# How do the 3nj symbols of the first and second kind reduce to single sums?

Take a ladder with $n$ rungs $l_1,\dots,l_n$, two rails with lines $j_1,\dots,j_n$ and $k_1,\dots,k_n$, and a 3j symbol at every junction. Joining its ends with a half twist gives the 3nj symbol of the first kind, and joining them without a twist gives that of the second kind.

How do I reduce each of them to one sum over a product of 6j symbols, with phases that hold for half-integer arguments too? Which symmetries follow, and what do the symbols become for $n=3$? I would also like to see how such a ladder enters the pressure broadening cross section of a CO line when the H₂ perturber is treated as a rotor.

## Answer

Read each rung as an operator on the product space of the two rails. This operator commutes with rotations, so it reduces to one number for each total angular momentum $x$ of the rails, and that number is a 6j symbol times a sign. Closing the ladder takes a trace, which becomes the sum over $x$.

### 1. Premises and conventions

Angular momenta are integers or half-integers, and $V_j$ is the space with basis $|jm\rangle$ in the Condon–Shortley convention. Three angular momenta form a *triad* if they obey the triangle inequalities and have an integer sum. The three lines at each vertex of the ladder are taken to form a triad.

**Coupling.** The space $V_j\otimes V_k$ contains each $x=|j-k|,\dots,j+k$ once, with the orthonormal basis

$$|(jk)xM\rangle=\sum_{m,\mu}(-1)^{j-k+M}\sqrt{2x+1}\begin{pmatrix}j&k&x\\ m&\mu&-M\end{pmatrix}|jm\rangle|k\mu\rangle .\tag{1}$$

**The 3j symbol.** It is real and vanishes unless its projections add to zero. A cyclic permutation of its columns leaves it unchanged. Exchanging two columns, or reversing all three projections, multiplies it by $(-1)^{a+b+c}$, where $a,b,c$ is its upper row. For a triad, its square summed over all projections is 1.

**The 6j symbol.** It is the contraction

$$\begin{aligned}\begin{Bmatrix}a_1&a_2&a_3\\ a_4&a_5&a_6\end{Bmatrix}=\sum_{\alpha_1,\dots,\alpha_6}&(-1)^{\sum_i(a_i-\alpha_i)}\begin{pmatrix}a_1&a_2&a_3\\ -\alpha_1&-\alpha_2&-\alpha_3\end{pmatrix}\begin{pmatrix}a_1&a_5&a_6\\ \alpha_1&-\alpha_5&\alpha_6\end{pmatrix}\\ &\times\begin{pmatrix}a_4&a_2&a_6\\ \alpha_4&\alpha_2&-\alpha_6\end{pmatrix}\begin{pmatrix}a_4&a_5&a_3\\ -\alpha_4&\alpha_5&\alpha_3\end{pmatrix}.\end{aligned}\tag{2}$$

It has the tetrahedral symmetries: it is unchanged by any permutation of its columns, and by exchanging the upper and lower entries in two columns at once.

**The 9j symbol.** Give each entry of a $3\times3$ array one projection. The 9j symbol is the product of the three 3j symbols of the rows and the three of the columns, summed over all nine projections.

**Signs.** Write $\equiv$ for equality of integers modulo two. An integer exponent of $-1$ may be replaced by its negative. A projection $\alpha$ of $a$ obeys $2\alpha\equiv2a$, and a triad obeys $2a\equiv2b+2c$.

The Wigner–Eckart theorem and Schur's lemma are used for the rotation group SU(2).

### 2. The ladders as traces

A vertex on a rail is the operator $u^l_q(j,j')$ from $V_{j'}$ to $V_j$ with elements

$$\langle jm|u^l_q(j,j')|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&l&j'\\ -m&q&m'\end{pmatrix}.\tag{3}$$

By the Wigner–Eckart theorem this is a tensor operator of rank $l$, and its form fixes our convention for a reduced matrix element equal to 1. A rung joins one vertex on each rail:

$$T=\sum_q(-1)^{l-q}\,u^l_q(j,j')\otimes u^l_{-q}(k,k').\tag{4}$$

It maps $V_{j'}\otimes V_{k'}$ to $V_j\otimes V_k$. Let $T_i$ be the rung with $l=l_i$, $(j,k)=(j_i,k_i)$ and $(j',k')=(j_{i+1},k_{i+1})$. Extend the labels to all integers $i$ by $l_{i+n}=l_i$ and one of two closing rules:

- twisted: $j_{i+n}=k_i$ and $k_{i+n}=j_i$;
- untwisted: $j_{i+n}=j_i$ and $k_{i+n}=k_i$.

With the untwisted rule, $T_1\cdots T_n$ maps $V_{j_1}\otimes V_{k_1}$ to itself. With the twisted rule it starts from $V_{k_1}\otimes V_{j_1}$, so we first apply the exchange $P|j_1m\rangle|k_1\mu\rangle=|k_1\mu\rangle|j_1m\rangle$. The symbols of the first and second kind are defined as

$$W_n^{\rm I}=(-1)^{2k_1}\operatorname{Tr}(T_1\cdots T_nP),\qquad W_n^{\rm II}=\operatorname{Tr}(T_1\cdots T_n).\tag{5}$$

Written out, each trace is a sum over products of $2n$ 3j symbols. Each of the $3n$ lines $a$ joins two of them, has projections $\alpha$ and $-\alpha$ at its two ends, and carries the factor $(-1)^{a-\alpha}$. These are your closed graphs, with all sign choices fixed. The factor $(-1)^{2k_1}$ is a convention; section 5 shows that it makes $W_n^{\rm I}$ independent of where the ladder is cut open.

### 3. One rung is a 6j symbol

The coefficient $(-1)^{l-q}$ in (4) is $\sqrt{2l+1}$ times the Clebsch–Gordan coefficient that couples two ranks $l$ to zero. Hence $T$ is a scalar and commutes with rotations. Each $x$ occurs at most once on either side, so Schur's lemma gives

$$T\,|(j'k')xM\rangle=t(x)\,|(jk)xM\rangle ,\tag{6}$$

with $t(x)$ independent of $M$. If $x$ does not occur in $V_j\otimes V_k$, the right side is zero.

To find $t(x)$, average the matrix element of (6) over the $2x+1$ values of $M$. The factor $1/(2x+1)$ cancels the two square roots from (1), which leaves

$$\begin{aligned}t(x)=\sum(-1)^{\phi}&\begin{pmatrix}j&k&x\\ m&\mu&-M\end{pmatrix}\begin{pmatrix}j&l&j'\\ -m&q&m'\end{pmatrix}\\ \times&\begin{pmatrix}k&l&k'\\ -\mu&-q&\mu'\end{pmatrix}\begin{pmatrix}j'&k'&x\\ m'&\mu'&-M\end{pmatrix}.\end{aligned}\tag{7}$$

The sum runs over all six projections, and

$$\phi=(j-k+M)+(j'-k'+M)+(j-m)+(k-\mu)+(l-q).$$

Now put $(a_1,\dots,a_6)=(j,k,x,k',j',l)$ and $(\alpha_1,\dots,\alpha_6)=(-m,-\mu,M,\mu',-m',q)$ in (2), and compare its four 3j symbols with those of (7) in order:

1. The first ones are identical.
2. The second ones differ by an exchange of two columns, which gives $(-1)^{j+j'+l}$.
3. The third ones differ by a cyclic permutation, which gives no sign.
4. The fourth ones differ by an exchange of columns and a reversal of projections, and these two signs cancel.

The exponent in (2) becomes

$$\psi=(j+m)+(k+\mu)+(x-M)+(k'-\mu')+(j'+m')+(l-q).$$

In every nonzero term $m+\mu=m'+\mu'=M$. With these relations the relative sign of corresponding terms has the exponent

$$\phi-\psi-(j+j'+l)=-(j'+k+l+x)-2(k'-\mu').$$

Since $k'-\mu'$ is an integer, the last term is even. The relative sign is therefore the same for all terms and comes out of the sum. For the rung $T_i$ this gives

$$t_i(x)=(-1)^{j_{i+1}+k_i+l_i+x}F_i(x),\qquad F_i(x)=\begin{Bmatrix}j_i&k_i&x\\ k_{i+1}&j_{i+1}&l_i\end{Bmatrix}.\tag{8}$$

No step required an individual angular momentum to be an integer.

### 4. Closing the ladder

Evaluate the traces in the basis $|(j_1k_1)xM\rangle$. By (6) every rung preserves $x$ and $M$, so the product of the rungs multiplies a state by $t_1(x)\cdots t_n(x)$. The sum over $M$ gives $2x+1$. A term survives if $x$ forms a triad with every pair $(j_i,k_i)$, and the sums below run over those $x$. Define

$$R=\sum_{i=1}^n(j_i+k_i+l_i).$$

**Untwisted ladder.** Here $j_{n+1}=j_1$, so the exponents in (8) contain every argument once and $x$ a total of $n$ times. They add to $R+nx$, and

$$\boxed{\begin{aligned}W_n^{\rm II}=\sum_x(2x+1)(-1)^{R+nx}&\begin{Bmatrix}j_1&k_1&x\\ k_2&j_2&l_1\end{Bmatrix}\cdots\begin{Bmatrix}j_{n-1}&k_{n-1}&x\\ k_n&j_n&l_{n-1}\end{Bmatrix}\\ \times&\begin{Bmatrix}j_n&k_n&x\\ k_1&j_1&l_n\end{Bmatrix}\end{aligned}}\tag{9}$$

**Twisted ladder.** Interchanging $j$ and $k$ in (1) changes the prefactor by $(-1)^{2(k-j)}=(-1)^{2x}$ and the 3j symbol by $(-1)^{j+k+x}$. Because $4x$ is even,

$$P\,|(j_1k_1)xM\rangle=(-1)^{j_1+k_1-x}\,|(k_1j_1)xM\rangle .$$

Now $j_{n+1}=k_1$, so the exponents in (8) add to $R-j_1+k_1+nx$. Including the exponent from $P$ and the one in definition (5), the total is

$$(R-j_1+k_1+nx)+(j_1+k_1-x)+2k_1=R+(n-1)x+4k_1 .$$

The term $4k_1$ is even. In the last 6j symbol the closing rule puts $k_{n+1}=j_1$ and $j_{n+1}=k_1$, so

$$\boxed{\begin{aligned}W_n^{\rm I}=\sum_x(2x+1)(-1)^{R+(n-1)x}&\begin{Bmatrix}j_1&k_1&x\\ k_2&j_2&l_1\end{Bmatrix}\cdots\begin{Bmatrix}j_{n-1}&k_{n-1}&x\\ k_n&j_n&l_{n-1}\end{Bmatrix}\\ \times&\begin{Bmatrix}j_n&k_n&x\\ j_1&k_1&l_n\end{Bmatrix}\end{aligned}}\tag{10}$$

Both exponents were built by adding integers, so both symbols are real even when $R$ or $x$ is a half-integer. Equations (9) and (10) hold for any $n\ge1$ and any integer or half-integer arguments that form triads at the vertices.

### 5. The 4n ladder symmetries

Let $n\ge3$. Call a permutation of the $2n$ vertices a *ladder symmetry* if it takes rungs to rungs and rail lines to rail lines. Such a permutation is fixed by the image of one vertex ($2n$ choices) and the image of one of its neighbours along the rail (two choices). Walking along that rail then determines the images of its vertices, and the rungs determine any that remain. There are thus at most $4n$ ladder symmetries.

Consider three relabellings.

- **Exchange**, $j_i\leftrightarrow k_i$. This swaps the first two columns of each $F_i$ and leaves it unchanged. It follows that $F_{i+n}=F_i$ under both closing rules.
- **Shift**, $i\to i+1$ on all labels. This sends $F_i$ to $F_{i+1}$, and the product is unchanged because $F_{n+1}=F_1$.
- **Reversal**, $j_i\to j_{2-i}$, $k_i\to k_{2-i}$, $l_i\to l_{1-i}$. This sends $F_i$ to

$$\begin{Bmatrix}j_{2-i}&k_{2-i}&x\\ k_{1-i}&j_{1-i}&l_{1-i}\end{Bmatrix}=\begin{Bmatrix}j_{1-i}&k_{1-i}&x\\ k_{2-i}&j_{2-i}&l_{1-i}\end{Bmatrix}=F_{1-i}.$$

The equality follows by exchanging upper and lower entries in the first two columns and then swapping those columns. The indices $1-i$ run over all residues modulo $n$, so the product is again unchanged.

None of these operations changes $R$ or the range of $x$. Each therefore leaves (9) and (10) invariant, without a sign. In particular the shift moves the cut in (5) by one rung and preserves $W_n^{\rm I}$, whereas the bare twisted trace changes by $(-1)^{2k_1+2k_2}$.

In the twisted ladder the rails form a single loop of $2n$ lines, and the rungs join opposite vertices. The shift has order $2n$, and its $n$th power is the exchange. Together with the reversal it generates the symmetry group of a $2n$-gon, with $4n$ elements.

In the untwisted ladder the rails are two separate $n$-gons. Shift and reversal generate $2n$ operations that keep each rail in place, and the exchange doubles this to $4n$. In both cases the upper bound is reached, so **each symbol is invariant under all of its $4n$ ladder symmetries**.

### 6. Three rungs

**The first kind is a 9j symbol.** Let $m_i,\mu_i,q_i$ be the projections of $j_i,k_i,l_i$, and let $\Sigma$ be the sum of all nine. Definition (5) reads

$$\begin{aligned}W_3^{\rm I}=\sum(-1)^{2k_1+R-\Sigma}&\begin{pmatrix}j_1&l_1&j_2\\ -m_1&q_1&m_2\end{pmatrix}\begin{pmatrix}k_2&l_2&k_3\\ -\mu_2&-q_2&\mu_3\end{pmatrix}\begin{pmatrix}j_3&l_3&k_1\\ -m_3&q_3&\mu_1\end{pmatrix}\\ \times&\begin{pmatrix}k_3&l_3&j_1\\ -\mu_3&-q_3&m_1\end{pmatrix}\begin{pmatrix}k_1&l_1&k_2\\ -\mu_1&-q_1&\mu_2\end{pmatrix}\begin{pmatrix}j_2&l_2&j_3\\ -m_2&q_2&m_3\end{pmatrix}.\end{aligned}$$

Each line of this product contains all nine arguments once, so $R$ is a sum of three triads and is an integer. The selection rules in the first line are $q_1+m_2=m_1$, $\mu_2+q_2=\mu_3$ and $q_3+\mu_1=m_3$. They give

$$\Sigma=2(m_1+\mu_3+m_3)\equiv2j_1+2k_3+2j_3\equiv2l_3+2j_3\equiv2k_1 ,$$

so the sign in front reduces to $(-1)^R$. Reversing all projections in the second line supplies another $(-1)^R$, which cancels it.

Every argument now has the same projection in both of its 3j symbols, and no sign is left. Up to cyclic permutations, the first line contains the rows and the second line the columns of the array in

$$W_3^{\rm I}=\begin{Bmatrix}j_1&l_1&j_2\\ k_3&k_2&l_2\\ l_3&k_1&j_3\end{Bmatrix}.\tag{11}$$

Thus (10) with $n=3$ expresses the 9j symbol as a single sum over three 6j symbols.

**The second kind factorises.** Put $L=l_1+l_2+l_3$, $\Lambda_j=j_1+j_2+j_3$ and $\Lambda_k=k_1+k_2+k_3$. The trace of a tensor product is the product of the traces, so

$$W_3^{\rm II}=\sum_{q_1q_2q_3}(-1)^{L-q_1-q_2-q_3}A^{(j)}_{q_1q_2q_3}A^{(k)}_{-q_1,-q_2,-q_3},$$

where

$$A^{(j)}_{q_1q_2q_3}=\operatorname{Tr}\left[u^{l_1}_{q_1}(j_1,j_2)\,u^{l_2}_{q_2}(j_2,j_3)\,u^{l_3}_{q_3}(j_3,j_1)\right]$$

and $A^{(k)}$ is the same trace on the other rail. Rotating all three operators leaves the trace unchanged, so $A^{(j)}$ is an invariant tensor. Three angular momenta have one invariant if they form a triad and none otherwise. Hence

$$A^{(j)}_{q_1q_2q_3}=c_j\begin{pmatrix}l_1&l_2&l_3\\ q_1&q_2&q_3\end{pmatrix}.$$

By the normalisation of the 3j symbol, $c_j$ is the contraction of $A^{(j)}$ with that same symbol. Compare this contraction with (2), taking $(a_1,\dots,a_6)=(l_1,l_2,l_3,j_3,j_1,j_2)$ and $(\alpha_1,\dots,\alpha_6)=(q_1,q_2,q_3,m_3,m_1,m_2)$.

Since the $q_i$ add to zero, their part of the sign in (2) is $(-1)^L$, and it reverses the projections of the first 3j symbol. Each of the other three differs from a factor of $A^{(j)}$ by one exchange of columns. The three triads add to $L+2\Lambda_j$, so

$$c_j=(-1)^{L+2\Lambda_j}\begin{Bmatrix}l_1&l_2&l_3\\ j_3&j_1&j_2\end{Bmatrix}.$$

In $W_3^{\rm II}$ the factor $(-1)^L$ likewise reverses the projections in $A^{(k)}$, and the normalisation leaves $c_jc_k$. The two triads on each rung give $2(j_i+k_i)\equiv2(j_{i+1}+k_{i+1})$, so $2(\Lambda_j+\Lambda_k)\equiv2(j_1+k_1)$. Therefore

$$W_3^{\rm II}=(-1)^{2(j_1+k_1)}\begin{Bmatrix}l_1&l_2&l_3\\ j_3&j_1&j_2\end{Bmatrix}\begin{Bmatrix}l_1&l_2&l_3\\ k_3&k_1&k_2\end{Bmatrix}.\tag{12}$$

Equating (9) and (12), and using $(-1)^{2x}=(-1)^{2(j_1+k_1)}$, yields the Biedenharn–Elliott identity.

### 7. Illustration: a CO line broadened by rotating H₂

Take the $j=0\to1$ line of CO, perturbed by H₂ in rotor level $k$. The model has these premises:

- Both molecules are linear rigid rotors. A collision can change their projections, while $j$ and $k$ are held fixed.
- The relative motion is a straight line with speed $u$ and impact parameter $b$, so at time $\tau$ the separation obeys $r^2=b^2+u^2\tau^2$.
- The interaction is $U=-g\,P_2(\cos\gamma)/r^6$, where $\gamma$ is the angle between the molecular axes and $g>0$.
- Collisions are binary, independent and complete, as in the impact theory of line shapes.

Let $S_j$ be the scattering operator for CO level $j$, and let $d_q=|1q\rangle\langle00|$ act on CO alone. The impact cross section is

$$\sigma=\int_0^\infty2\pi b\,db\left[1-\frac{\sum_q\operatorname{Tr}(d_q^\dagger S_1d_qS_0^\dagger)}{3(2k+1)}\right].\tag{13}$$

At perturber density $N$ the optical coherence evolves as $e^{-i\omega_0\tau-Nu\sigma\tau}$, with $\omega_0$ the unperturbed line frequency. The half width in angular frequency is then $Nu\operatorname{Re}\sigma$, and the shift is $Nu\operatorname{Im}\sigma$.

**The interaction is a rung.** The addition theorem writes $P_2(\cos\gamma)$ as $\sum_q(-1)^qC_q\otimes C_{-q}$, with $C_q=\sqrt{4\pi/5}\,Y_{2q}$ for each axis. Within fixed $j$ and $k$, the Wigner–Eckart theorem turns this into $\rho_j\rho_kT$. Here $T$ is the rung (4) with $l=2$, $j'=j$ and $k'=k$, and

$$\rho_j=(-1)^j(2j+1)\begin{pmatrix}j&2&j\\ 0&0&0\end{pmatrix}.$$

The operator $T$ is constant along the path, so the interactions at different times commute. Using $\int_{-\infty}^{\infty}d\tau/r^6=3\pi/(8ub^5)$,

$$S_j=\exp(i\eta\rho_j\rho_kT),\qquad\eta=\left(\frac{b_0}{b}\right)^5,\qquad b_0^5=\frac{3\pi g}{8\hbar u}.$$

Because $\rho_0=0$, we have $S_0=1$. Also $\sum_qd_qd_q^\dagger$ is the identity in the upper level, so the numerator in (13) is $\operatorname{Tr}S_1$.

**Each order is a 3nj symbol.** The $n$th term in the expansion of $\operatorname{Tr}S_1$ contains $\operatorname{Tr}T^n=W_n^{\rm II}$, with all $j_i=1$ on the CO rail, all $k_i=k$ on the H₂ rail and all $l_i=2$. Equation (9) makes this $\sum_x(2x+1)t(x)^n$, a form that covers $n=0$ too. The whole series can therefore be summed:

$$\operatorname{Tr}S_1=\sum_{n=0}^\infty\frac{(i\eta\rho_1\rho_k)^n}{n!}W_n^{\rm II}=\sum_x(2x+1)e^{i\eta\lambda_x},$$

$$\lambda_x=\rho_1\rho_k(-1)^{1+k+x}\begin{Bmatrix}1&k&x\\ k&1&2\end{Bmatrix}.$$

The summation has to precede the integral over $b$, because a nonzero term of order $n\ge1$ goes as $b^{1-5n}$ and is not integrable at $b=0$.

For real $\lambda\ne0$, substitute $b^2=b_0^2\eta^{-2/5}$ and integrate by parts. The boundary terms vanish at both ends, and Euler's integral gives

$$\int_0^\infty2\pi b\,(1-e^{i\lambda\eta})\,db=-i\lambda\pi b_0^2\int_0^\infty\eta^{-2/5}e^{i\lambda\eta}\,d\eta=\pi b_0^2\,\Gamma(3/5)\,(-i\lambda)^{2/5},$$

with the principal branch of the power. Since the weights $2x+1$ add to $3(2k+1)$,

$$\sigma=\pi b_0^2\,\Gamma(3/5)\sum_x\frac{2x+1}{3(2k+1)}\,|\lambda_x|^{2/5}\,e^{-i(\pi/5)\operatorname{sgn}\lambda_x}.\tag{14}$$

**Numbers.** For $k=1$, the single sum (9) gives 0.200 for two rungs, 0.0233 for three and 0.0147 for four. The three-rung value agrees with (12), which gives the square of $\begin{Bmatrix}2&2&2\\ 1&1&1\end{Bmatrix}$, equal to 0.0233.

Take the assumed model parameters $g=$ 2 eV Å⁶ and $u=$ 1000 m/s, for which $b_0=$ 3.24 Å. Equation (14) then gives these cross sections of the model:

| H₂ level $k$ | $\lambda_{k-1}$ | $\lambda_k$ | $\lambda_{k+1}$ | $\operatorname{Re}\sigma$ (Å²) | $\operatorname{Im}\sigma$ (Å²) |
|---|---|---|---|---|---|
| 1 | 0.400 | −0.200 | 0.0400 | 16.1 | −1.60 |
| 2 | 0.200 | −0.200 | 0.0571 | 17.1 | −2.27 |
| 3 | 0.160 | −0.200 | 0.0667 | 17.3 | −2.44 |

For $k=0$ the factor $\rho_k$ vanishes and $\sigma=0$. In this model the broadening of the line thus comes entirely from H₂ molecules in rotating levels, with a cross section of 16.1 Å² for $k=1$.

The impact parameter $b$ decides how many rungs matter, as the plot shows for the real part of the bracket in (13), with $k=1$ and $b_0=$ 3.24 Å. In distant collisions the two-rung term $\eta^2\rho_1^4W_2^{\rm II}/18$, which falls as $b^{-10}$, is enough. Well inside $b_0$ this term grows without bound, whereas the sum over all ladders stays bounded and oscillates, so that the cross section is finite.

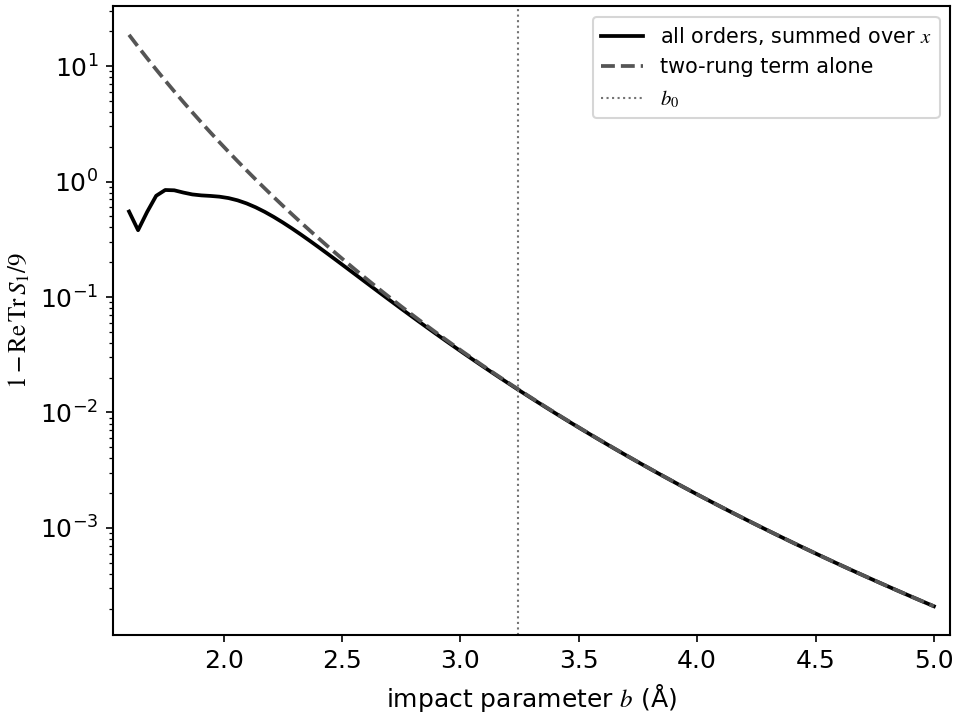

